Dear colleague,

In a calculation on a metal one can prescribe the magnetic moment in place of the field that you would apply. I shall show that the slope of the resulting free energy gives that field, that its curvature at zero moment gives the Stoner criterion, and that the smearing of the occupations enters this criterion through a smeared density of states. I then apply the formulas to a model of the fcc iron kind, with a low-spin and a high-spin state.

\paragraph{Premises and conventions.}
The nuclei are fixed on a lattice with one atom per cell, and all extensive quantities are per atom. The spins are collinear. Spin--orbit coupling and the coupling of the field to the orbital motion are left out of the Hamiltonian, and the $g$ factor is set to 2. I call an electron ``up'' when its magnetic moment points along the axis on which the field $B$ is counted positive. The spin index $\tau=\uparrow,\downarrow$ stands for $+1,-1$ in formulas. The electron numbers of the two channels define
\begin{equation}
N=N_\uparrow+N_\downarrow,\qquad M=N_\uparrow-N_\downarrow,\qquad N_\tau=\frac{N+\tau M}{2}.
\label{eq:numbers}
\end{equation}
The moment is then $\mu_B M$ and the Zeeman energy is $-\mu_B BM$. The total $N$ is fixed throughout.

The index $i$ combines band and wave vector. The weight $w_i$ of the wave vector in the Brillouin-zone sum is normalised so that the weights of one band add up to 1. The orthonormal orbitals $\psi_{i\tau}$ have occupations $f_{i\tau}$, so that $N_\tau=\sum_i w_if_{i\tau}$. Let $E$ be the Kohn--Sham energy of these orbitals and occupations in zero field. When the orbitals solve the Kohn--Sham equations, with eigenvalues $\varepsilon_{i\tau}$, the energy is stationary under changes of the orbitals that preserve orthonormality, and Janak's theorem gives
\begin{equation}
\frac{\partial E}{\partial f_{i\tau}}=w_i\,\varepsilon_{i\tau}.
\label{eq:janak}
\end{equation}

The smearing is specified by a width $\sigma>0$ and a kernel $\tilde\delta(x)$. I take the kernel to be smooth, even, strictly positive and of unit integral, and to decay at least exponentially together with its derivatives. From it I form a step function, an entropy and a second moment:
\begin{equation}
\tilde\theta(x)=\int_{-\infty}^{x}\tilde\delta(t)\,dt,\qquad
S(x)=-\int_{-\infty}^{x}t\,\tilde\delta(t)\,dt,\qquad
m_2=\int_{-\infty}^{\infty}t^2\,\tilde\delta(t)\,dt .
\label{eq:kernel}
\end{equation}
Since $\tilde\theta$ rises strictly from 0 to 1, each occupation between these limits can be written as $f=\tilde\theta(x)$ with a unique $x$. We may therefore regard $S$ as a function of $f$, and the chain rule gives
\begin{equation}
\frac{dS}{df}=\frac{-x\,\tilde\delta(x)}{\tilde\delta(x)}=-x,\qquad
\frac{d^2S}{df^2}=-\frac{1}{\tilde\delta(x)}<0 .
\label{eq:dS}
\end{equation}

I shall need two kernels. The Fermi--Dirac kernel $\tilde\delta=1/[4\cosh^2(x/2)]$ has $\tilde\theta=1/(1+e^{-x})$, $S=-f\ln f-(1-f)\ln(1-f)$ and $m_2=\pi^2/3$; it describes electrons at the temperature $T=\sigma/k_B$. The Gaussian kernel $\tilde\delta=e^{-x^2}/\sqrt\pi$ has $\tilde\theta=(1+\mathrm{erf}\,x)/2$, $S=e^{-x^2}/(2\sqrt\pi)$ and $m_2=1/2$.

\paragraph{The constraint and its field.}
Define the fixed-spin-moment free energy $F(M)$ as the minimum of
\begin{equation}
\mathcal F=E-\sigma\mathcal S,\qquad \mathcal S=\sum_{i\tau}w_i\,S(f_{i\tau}),
\label{eq:functional}
\end{equation}
over orbitals and occupations at given $N$ and $M$. I assume that the minimising solution depends smoothly on $M$ in the range considered. By Eq.~\eqref{eq:numbers}, fixing $N$ and $M$ is the same as fixing $N_\uparrow$ and $N_\downarrow$, so we need two Lagrange multipliers, $\mu_\uparrow$ and $\mu_\downarrow$. Neither the entropy nor these two constraints contain the orbitals, which therefore obey the Kohn--Sham equations. Setting the derivative of $\mathcal F-\sum_\tau\mu_\tau N_\tau$ with respect to $f_{i\tau}$ to zero, and using Eqs.~\eqref{eq:janak} and \eqref{eq:dS}, we find
\begin{equation}
\varepsilon_{i\tau}+\sigma x_{i\tau}=\mu_\tau,\qquad\text{that is,}\qquad
f_{i\tau}=\tilde\theta\!\left(\frac{\mu_\tau-\varepsilon_{i\tau}}{\sigma}\right).
\label{eq:occupations}
\end{equation}
Each spin channel is thus filled up to a Fermi level of its own.

Now change $M$ by $dM$ and follow the solution. The change of the orbitals contributes nothing in first order, because $E$ is stationary with respect to it. The change of the occupations contributes
\begin{equation}
dF=\sum_{i\tau}w_i\,(\varepsilon_{i\tau}+\sigma x_{i\tau})\,df_{i\tau}
=\sum_\tau\mu_\tau\sum_i w_i\,df_{i\tau}
=\sum_\tau\mu_\tau\,dN_\tau .
\label{eq:dF}
\end{equation}
At fixed $N$ we have $dN_\tau=\tau\,dM/2$, so the slope of $F$ is half the difference of the two Fermi levels.

In your experiment $M$ is free and $B$ is given, and the quantity to be minimised is $\mathcal F-\mu_BBM$. We can minimise it in two steps, first at fixed $M$ and then over $M$. In the first step the Zeeman term is a constant, and the result is $F(M)-\mu_BBM$. The second step requires the derivative of this expression to vanish. Together with Eq.~\eqref{eq:dF} this gives the first result,
\begin{equation}
\boxed{\;\frac{dF}{dM}=\frac{\mu_\uparrow-\mu_\downarrow}{2}=\mu_BB\;}
\label{eq:slope}
\end{equation}
You can read the same relation from the occupations. With $\mu=(\mu_\uparrow+\mu_\downarrow)/2$ it says that $\mu_\tau=\mu+\tau\mu_BB$. Equation~\eqref{eq:occupations} then fills the Zeeman-shifted levels $\varepsilon_{i\tau}-\tau\mu_BB$ up to the common Fermi level $\mu$.

Three consequences follow. First, the zero-field states are the constrained solutions whose two Fermi levels coincide. Second, the field is given by the slope of $F$, whereas the energy has the slope $dE/dM=\mu_BB+\sigma\,d\mathcal S/dM$. Third, a solution is a local minimum in its field where $d^2F/dM^2>0$ and is unstable where $d^2F/dM^2<0$. In the stable case, differentiation of Eq.~\eqref{eq:slope} gives the spin susceptibility, defined as moment per atom and per unit of $B$:
\begin{equation}
\chi=\mu_B\frac{dM}{dB}=\frac{\mu_B^2}{d^2F/dM^2}.
\label{eq:chi}
\end{equation}

\paragraph{The rigid-band Stoner model.}
To evaluate the curvature I add the premise that the energy has the form
\begin{equation}
E=\sum_{i\tau}w_i\,\varepsilon_i^0f_{i\tau}-\frac{I M^2}{4}.
\label{eq:stoner}
\end{equation}
The levels $\varepsilon_i^0$ and the Stoner parameter $I>0$ are independent of spin, of $M$ and of $\sigma$. Equation~\eqref{eq:janak} gives $\varepsilon_{i\tau}=\varepsilon_i^0-\tau IM/2$, so in this convention the exchange splitting is $IM$. At fixed $M$ the energy is linear in the occupations, and $-\sigma\mathcal S$ is strictly convex by Eq.~\eqref{eq:dS}. The solution~\eqref{eq:occupations} is therefore the unique minimum. Its argument is $(\nu_\tau-\varepsilon_i^0)/\sigma$, where
\begin{equation}
\nu_\tau=\mu_\tau+\frac{\tau IM}{2}
\label{eq:nu}
\end{equation}
is the Fermi level of channel $\tau$ measured on the scale of the unshifted bands.

I take the zone sum in the limit of a dense mesh. It then becomes an integral over the density of states $D(\varepsilon)$ of the levels $\varepsilon_i^0$, counted per atom and \emph{per spin}. I assume that $D$ holds a finite number of states and has a finite first moment, and that neither channel is empty or full. The number of electrons in one channel and its derivative, the smeared density of states, are
\begin{equation}
n_\sigma(\nu)=\int D(\varepsilon)\,\tilde\theta\!\left(\frac{\nu-\varepsilon}{\sigma}\right)d\varepsilon,\qquad
D_\sigma(\nu)=\frac{dn_\sigma}{d\nu}=\int D(\nu-\sigma x)\,\tilde\delta(x)\,dx .
\label{eq:smeared}
\end{equation}
The kernel is positive, so $D_\sigma>0$, and the equation $n_\sigma(\nu)=q$ has a unique solution $\nu(q)$ for each admissible filling $q$. In particular $\nu_\tau=\nu(N_\tau)$.

The band energy and the entropy of one channel can be collected in the grand potential
\begin{equation}
\Omega_\sigma(\nu)=\int D(\varepsilon)\left[(\varepsilon-\nu)\,\tilde\theta(x)-\sigma S(x)\right]d\varepsilon,\qquad x=\frac{\nu-\varepsilon}{\sigma}.
\label{eq:omega}
\end{equation}
The derivative of the square bracket with respect to $\nu$ is $-\tilde\theta-x\tilde\delta+x\tilde\delta=-\tilde\theta$. Hence $d\Omega_\sigma/d\nu=-n_\sigma$, with $\Omega_\sigma\to0$ for $\nu\to-\infty$. Adding $\nu q$ removes the term $-\nu\tilde\theta$ from the integral and leaves the band free energy $\varphi(q)$ of a channel with $q$ electrons. The total free energy is then
\begin{equation}
F(M)=\varphi(N_\uparrow)+\varphi(N_\downarrow)-\frac{IM^2}{4},\qquad
\varphi(q)=\Omega_\sigma\big(\nu(q)\big)+q\,\nu(q).
\label{eq:F}
\end{equation}
In $d\varphi/dq$ the two terms containing $d\nu/dq$ cancel, because $n_\sigma=q$. Thus $d\varphi/dq=\nu$ and $d^2\varphi/dq^2=1/D_\sigma$. Each derivative with respect to $M$ brings a factor $\tau/2$, so that
\begin{equation}
\frac{dF}{dM}=\frac{\nu_\uparrow-\nu_\downarrow-IM}{2},\qquad
\frac{d^2F}{dM^2}=\frac14\left[\frac{1}{D_\sigma(\nu_\uparrow)}+\frac{1}{D_\sigma(\nu_\downarrow)}\right]-\frac I2 .
\label{eq:derivatives}
\end{equation}
By Eq.~\eqref{eq:nu}, the first of these is Eq.~\eqref{eq:slope} again.

At $M=0$ both channels have the same level $\bar\nu$, fixed by $n_\sigma(\bar\nu)=N/2$, and the slope vanishes. Writing $D_s=D_\sigma(\bar\nu)$ for the smeared density of states at that level, we obtain the second result,
\begin{equation}
\boxed{\;a\equiv\left.\frac{d^2F}{dM^2}\right|_{M=0}=\frac{1-ID_s}{2D_s}\;}
\label{eq:curvature}
\end{equation}
The nonmagnetic state is unstable for $ID_s>1$, which is the smeared Stoner criterion. For $ID_s<1$ it is a local minimum, and Eq.~\eqref{eq:chi} gives $\chi=2\mu_B^2D_s/(1-ID_s)$. No expansion in $\sigma$ has been made so far.

\paragraph{States of finite moment.}
According to Eq.~\eqref{eq:derivatives}, a zero-field state with $M\neq0$ has $\nu_\uparrow-\nu_\downarrow=IM$. Since $M$ is the integral of $D_\sigma$ from $\nu_\downarrow$ to $\nu_\uparrow$, this condition reads
\begin{equation}
\frac{I}{\nu_\uparrow-\nu_\downarrow}\int_{\nu_\downarrow}^{\nu_\uparrow}D_\sigma(\nu)\,d\nu=1 .
\label{eq:mean}
\end{equation}
It contains the mean of $D_\sigma$ over the whole exchange splitting, whereas Eq.~\eqref{eq:curvature} contains its value at one energy. If the mean passes through $1/I$ several times as the splitting grows, $F$ has several stationary points. When there are two minima at positive $M$, I call the one of smaller moment the low-spin state and the other the high-spin state.

A state of small moment can be found from the Taylor series of $F$, which is even in $M$ by Eq.~\eqref{eq:F}. Applying $d/dq=D_\sigma^{-1}\,d/d\nu$ twice to $1/D_\sigma$ gives first $-D_\sigma'/D_\sigma^3$ and then $(3D_\sigma'^2-D_\sigma D_\sigma'')/D_\sigma^5$, where primes denote energy derivatives. The two channels contribute to the fourth derivative of $F$ with a factor $1/16$ each, so
\begin{equation}
F(M)=F(0)+\frac{a}{2}M^2+\frac{b}{24}M^4+O(M^6),\qquad
b=\left.\frac{3D_\sigma'^2-D_\sigma D_\sigma''}{8D_\sigma^5}\right|_{\bar\nu}.
\label{eq:landau}
\end{equation}
Suppose that $b>0$ at a width where $a$ changes sign. On the side $a<0$, the condition $aM+bM^3/6+O(M^5)=0$ then has a solution
\begin{equation}
M^2=-\frac{6a}{b}+O(a^2),
\label{eq:small}
\end{equation}
whose curvature is $-2a>0$ to leading order. This minimum merges continuously with the nonmagnetic state as $ID_s$ falls to 1.

\paragraph{Dependence on the width.}
Let $n(\varepsilon)$ be the integral of $D$ up to $\varepsilon$, and define the unsmeared Fermi energy by $n(\varepsilon_F)=N/2$. For this part I assume in addition that $D$ and its first four derivatives are continuous and bounded, and that $D(\varepsilon_F)>0$. An integration by parts turns the first of Eqs.~\eqref{eq:smeared} into $n_\sigma(\nu)=\int n(\nu-\sigma x)\,\tilde\delta(x)\,dx$. Expand $n$ and $D$ under the integrals in powers of $\sigma x$. The odd powers drop out because the kernel is even, and the remainders are of order $\sigma^4$ because the derivatives are bounded and the fourth moment of the kernel is finite. Therefore
\begin{equation}
n_\sigma(\nu)=n(\nu)+\frac{m_2\sigma^2}{2}D'(\nu)+O(\sigma^4),\qquad
D_\sigma(\nu)=D(\nu)+\frac{m_2\sigma^2}{2}D''(\nu)+O(\sigma^4).
\label{eq:expansion}
\end{equation}

From here on, $D$, $D'$ and $D''$ without an argument are taken at $\varepsilon_F$. The smearing changes the electron count at fixed level by a term of order $\sigma^2$. Since $D>0$, the level must move by an amount of the same order to restore the count. The condition $n_\sigma(\bar\nu)=n(\varepsilon_F)$ becomes $D\,(\bar\nu-\varepsilon_F)+m_2\sigma^2D'/2=O(\sigma^4)$, or
\begin{equation}
\bar\nu-\varepsilon_F=-\frac{m_2\sigma^2}{2}\,\frac{D'}{D}+O(\sigma^4).
\label{eq:shift}
\end{equation}
The second of Eqs.~\eqref{eq:expansion} gives $D_s=D+D'\,(\bar\nu-\varepsilon_F)+m_2\sigma^2D''/2+O(\sigma^4)$. Inserting the shift, we arrive at the third result,
\begin{equation}
\boxed{\;D_s=D+\frac{m_2\sigma^2}{2}\left(D''-\frac{D'^2}{D}\right)+O(\sigma^4)\;}
\label{eq:Ds}
\end{equation}
The term $D''$ comes from averaging the density of states, and the term $-D'^2/D$ from the motion of the Fermi level at fixed $N$. Their sum is $K=D''-D'^2/D=D\,(\ln D)''$. A small width thus lowers $D_s$, and works against a moment, where $\ln D$ has negative curvature at $\varepsilon_F$. It raises $D_s$ where that curvature is positive.

Define a critical width $\sigma_c$ by $ID_s=1$. If we truncate Eq.~\eqref{eq:Ds} after the $\sigma^2$ term, we obtain the estimate
\begin{equation}
\sigma_c^{(2)}=\sqrt{\frac{2\,(1-ID)}{I\,m_2K}},
\label{eq:critical}
\end{equation}
which is real when $1-ID$ and $K$ have the same sign. To this order the kernel enters through the product $m_2\sigma^2$. Equating that product to its Fermi--Dirac value $\pi^2(k_BT)^2/3$ shows that a Gaussian width $\sigma$ changes $D_s$, at order $\sigma^2$, as does the electron temperature
\begin{equation}
T=\sqrt{\frac32}\;\frac{\sigma}{\pi k_B}.
\label{eq:temperature}
\end{equation}

\paragraph{A model with low-spin and high-spin states.}
As a model of the fcc iron kind, take a $d$ band with five states per spin, made of three Gaussian peaks:
\begin{equation}
D(\varepsilon)=\sum_{j=1}^{3}\frac{A_j}{\sqrt\pi\,\Gamma_j}\exp\!\left[-\frac{(\varepsilon-c_j)^2}{\Gamma_j^2}\right].
\label{eq:model}
\end{equation}
All its parameters are assumed, so the results belong to the model and not to real iron. The assumed weights $A_j$ are 3.1, 0.9 and 1.0. The assumed centres $c_j$, measured from $\varepsilon_F=0$, are $-1.3$, $-0.1$ and $0.8$~eV, and the assumed widths $\Gamma_j$ are 0.6, 0.4 and 0.3~eV. I also assume $I=0.9$~eV. The band then holds $N=7.34$ electrons.

At the Fermi energy, $D=1.221$~eV$^{-1}$, $D'=-1.66$~eV$^{-2}$ and $D''=-11.3$~eV$^{-3}$. Hence $ID=1.099$, and the nonmagnetic state is unstable in the limit of zero width. The combination $K=-13.6$~eV$^{-3}$ is negative, and the motion of the Fermi level supplies 17\% of it.

I use Gaussian smearing. In the convolution of two Gaussians the squared widths add, so $D_\sigma$ is Eq.~\eqref{eq:model} with $\Gamma_j$ replaced by $W_j=(\Gamma_j^2+\sigma^2)^{1/2}$. With $z_j=(\nu-c_j)/W_j$, two successive integrations give
\begin{equation}
n_\sigma=\sum_j\frac{A_j}{2}\,(1+\mathrm{erf}\,z_j),\qquad
\Omega_\sigma=-\sum_j\frac{A_jW_j}{2}\left[z_j\,(1+\mathrm{erf}\,z_j)+\frac{e^{-z_j^2}}{\sqrt\pi}\right].
\label{eq:closed}
\end{equation}
To locate the zero-field states, use $u=\nu_\uparrow$ as the variable and define
\begin{equation}
M(u)=2n_\sigma(u)-N,\qquad P(u)=n_\sigma(u)+n_\sigma\big(u-IM(u)\big)-N .
\label{eq:P}
\end{equation}
Because $N-n_\sigma(u)=n_\sigma(\nu_\downarrow)$ and $n_\sigma$ increases, $P$ has the sign of $u-IM-\nu_\downarrow$, which is the sign of $dF/dM$. I scan $u$ from 0.05 to 1.6~eV in steps of 0.05~eV and refine each sign change to a root. Equation~\eqref{eq:derivatives} classifies the root as a minimum or a maximum, and Eq.~\eqref{eq:F} gives $\Delta F=F(M)-F(0)$. The scan finds three roots at each of the two smaller widths in the table and two roots at the largest.

\begin{center}
\begin{tabular}{lccc}
\hline
$\sigma$ (eV) & 0.05 & 0.15 & 0.30 \\
\hline
$D_s$ from Eq.~\eqref{eq:smeared} (eV$^{-1}$) & $1.2123$ & $1.1546$ & $1.0541$ \\
$D_s$ to order $\sigma^2$ (eV$^{-1}$) & $1.2122$ & $1.1442$ & $0.9148$ \\
$ID_s$ from the first row & $1.091$ & $1.039$ & $0.949$ \\
curvature $a$ (eV) & $-0.0376$ & $-0.0170$ & $0.0243$ \\
low-spin minimum, $M$ & $0.431$ & $0.317$ & none \\
\quad $\Delta F$ (meV) & $-1.84$ & $-0.43$ & \\
maximum, $M$ & $1.777$ & $1.747$ & $1.638$ \\
\quad $\Delta F$ (meV) & $46.43$ & $42.49$ & $30.82$ \\
high-spin minimum, $M$ & $2.651$ & $2.644$ & $2.606$ \\
\quad $\Delta F$ (meV) & $-0.92$ & $-0.72$ & $-2.43$ \\
\hline
\end{tabular}
\end{center}

To put the middle column in your units, Eq.~\eqref{eq:temperature} assigns to its width an electron temperature of $679$~K. If at this width we fix $M=0.6$, between the low-spin minimum and the maximum, the two Fermi levels differ by $\mu_\uparrow-\mu_\downarrow=51.1$~meV. By Eq.~\eqref{eq:slope} this corresponds to $B=441$~T. The curvature there is positive, $0.126$~eV, so that field holds the moment in a local minimum.

The first two rows show the error of the truncated Eq.~\eqref{eq:Ds} growing with the width. The estimate~\eqref{eq:critical} gives $\sigma_c^{(2)}=0.180$~eV, and solving $ID_s=1$ with the full $D_\sigma$ gives $\sigma_c=0.207$~eV. At $\sigma_c$ the coefficient $b=0.831$~eV is positive, so the low-spin moment goes to zero continuously. At $\sigma=0.15$~eV the leading term of Eq.~\eqref{eq:small} gives $M=0.326$, against $0.317$ in the table.

The two magnetic states of the model therefore respond differently to the smearing. From the first column to the second the low-spin moment falls by 27\%, and in the third, where $\sigma>\sigma_c$, the nonmagnetic state has replaced it as a local minimum. The high-spin state obeys Eq.~\eqref{eq:mean} with a splitting of 2.35~eV at the largest width. It remains a local minimum there although $ID_s<1$, and its moment is lower than in the first column by 1.7\%.

A barrier separates the high-spin state from the states of small moment in all three curves of $\Delta F$ against $M$, which I have drawn from Eq.~\eqref{eq:F} for the widths of the table, at fixed $N=7.34$ and $I=0.9$~eV. As $\sigma$ grows from 0.05 to 0.30~eV, its top falls from 46.4 to 30.8~meV, and the shallow low-spin minimum on its left disappears. The high-spin minimum stays close to the right-hand end of the curves, just below the moment $M=2.658$ at which the up channel would be full.

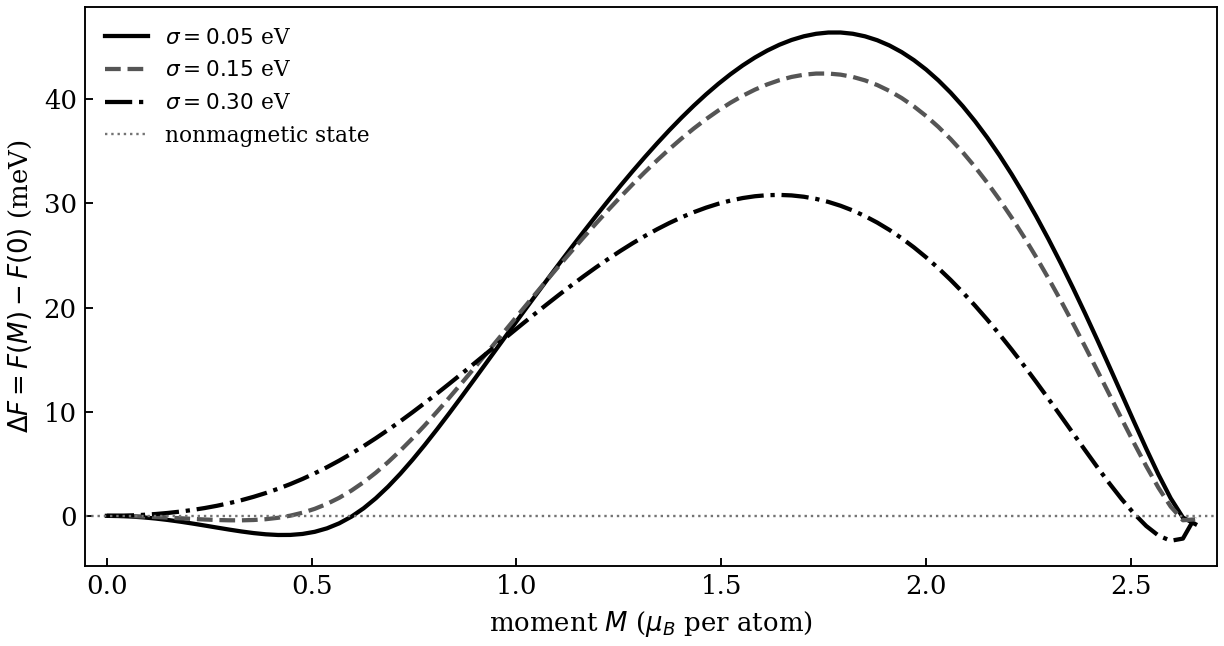

With best regards.